# Frozen-core $V^N$ and $V^{N-1}$ potentials: the sodium valence series

## General statement

Use atomic units, a nonrelativistic Hamiltonian and a fixed nucleus of charge $Z$. A Hartree–Fock determinant has $N$ occupied, exponentially decaying spin orbitals $i$, with projector $P$ and complement $Q=1-P$. Its Fock operator, the $V^N$ choice, is

$$F=-\tfrac12\nabla^2-\frac Zr+\sum_i(J_i-K_i).$$

At large $r$ each Coulomb potential $J_i$ tends to $1/r$, while each exchange term $K_i$ decays with orbital $i$. A virtual (unoccupied) orbital therefore sees the charge $Z-N$. An occupied orbital escapes its own repulsion because $(J_i-K_i)|i\rangle=0$.

To remove the field of one occupied orbital $a$, define the $V^{N-1}$ operator

$$F'=F+Q\Omega Q,\qquad \Omega=-(J_a-K_a).$$

1. **The core is unchanged.** $Q$ annihilates every occupied orbital, so these orbitals keep their shapes and eigenvalues.
2. **The tail gains one charge.** For a virtual orbital $v$, $F'v=(F+\Omega)v-P\Omega v$. The last term decays exponentially, leaving the tail $-(Z-N+1)/r$.
3. **Gaps are excitation energies.** $F+\Omega$ is the Fock operator of the frozen ion lacking $a$. Adding an electron to that ion costs the expectation value of $F+\Omega$. This is $\varepsilon_a$ for $a$, and the eigenvalue $\varepsilon'_v$ for a virtual eigenfunction $v$ of $F'$. Between single determinants with all other orbitals frozen,

$$\Delta E_{a\to v}=\varepsilon'_v-\varepsilon_a.$$

## A one-electron model of sodium

Take $Z=N=11$ and $a=3s$. Collapse the ten core electrons onto the nucleus, and represent their Pauli exclusion by an assumed repulsion $B/r^2$ with $B=0.375$. All numbers below belong to this model. Keep only $s$ waves with the spin of $a$. The radial Hamiltonian in the Na⁺ field is

$$h=-\frac12\frac{d^2}{dr^2}+\frac{B}{r^2}-\frac1r .$$

This is the hydrogen problem with $\ell(\ell+1)=2B$, so $\ell=1/2$. For $k=0,1,\dots$ its solutions are

$$\varepsilon_k=-\frac1{2\nu^2},\qquad u_k=\frac{y^{3/2}e^{-y/2}L_k^{(2)}(y)}{\nu\sqrt{(k+1)(k+2)}},$$

where $\nu=k+3/2$, $y=2r/\nu$, and $L_k^{(2)}$ is an associated Laguerre polynomial. Label the levels $ns$ with $n=k+3$.

Occupying $u_0$ gives $F=h+J_a-K_a$, which is self-consistent because $Fu_0=hu_0$. With $x=4r/3$,

$$J_a(r)=\int_0^\infty\frac{u_0(s)^2\,ds}{\max(r,s)}=\frac1r\left[1-e^{-x}\left(1+\frac{2x}3+\frac{x^2}6\right)\right].$$

This cancels the $-1/r$ tail of $h$, as $Z-N=0$ requires.

Since $\Omega$ is Hermitian and $\Omega u_0=0$, here $Q\Omega Q=\Omega$ and $F'=h$. The occupied orbital is unchanged, the $-1/r$ tail returns, and the eigenvalues form the Rydberg series $-1/[2(n-3/2)^2]$.

## Two levels in numbers

In the basis $u_0,u_1$ (3s, 4s) both operators are diagonal:

$$F=\begin{pmatrix}\varepsilon_0&0\\0&\varepsilon_1+J_{01}-K_{01}\end{pmatrix},\qquad F'=\begin{pmatrix}\varepsilon_0&0\\0&\varepsilon_1\end{pmatrix}.$$

The Coulomb and exchange integrals are

$$J_{01}=\int_0^\infty u_1^2J_a\,dr=17657/2^{17},$$

$$K_{01}=2\int_0^\infty\frac{u_0u_1}{r}\left[\int_0^r u_0u_1\,ds\right]dr=30375/2^{21}.$$

| Operator | 3s (eV) | 4s (eV) | Gap (eV) |
|---|---|---|---|
| $F$, $V^N$ | -6.047 | 1.095 | 7.142 |
| $F'$, $V^{N-1}$ | -6.047 | -2.177 | 3.870 |

The lone valence electron has energy $\langle h\rangle$, so exciting it from 3s to 4s costs $\varepsilon_1-\varepsilon_0$. This equals the $F'$ gap, as statement 3 requires.

The $V^N$ level is the energy of adding a second valence electron in $u_1$ to the frozen neutral atom, and it is positive. Its gap exceeds the excitation energy by $J_{01}-K_{01}$, or 3.272 eV: the repulsion from a 3s electron that the excitation has removed.

The $V^{N-1}$ potential $B/r^2-1/r$ is compared in the plot with the local part of the $V^N$ potential, $B/r^2-1/r+J_a$ (exchange omitted), for $B=0.375$ and with the tabulated levels marked. The first keeps its $-1/r$ tail and binds 4s at -2.177 eV, while in the second $J_a$ cancels that tail and leaves a shallower, short-range well, and the 4s level of the two-level basis lies above zero. The 3s level is common to both because exchange cancels $J_a$ for the occupied orbital.

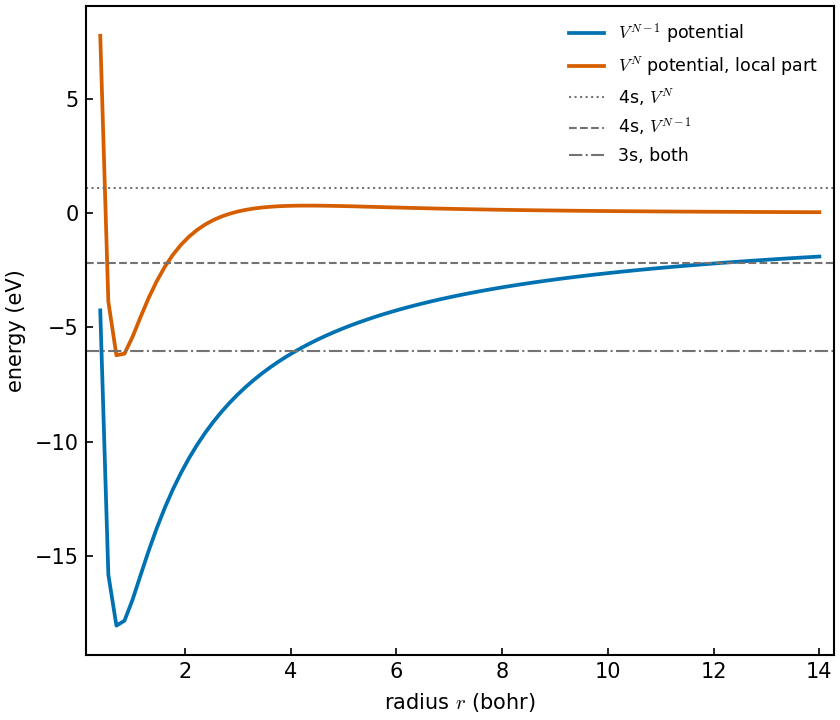

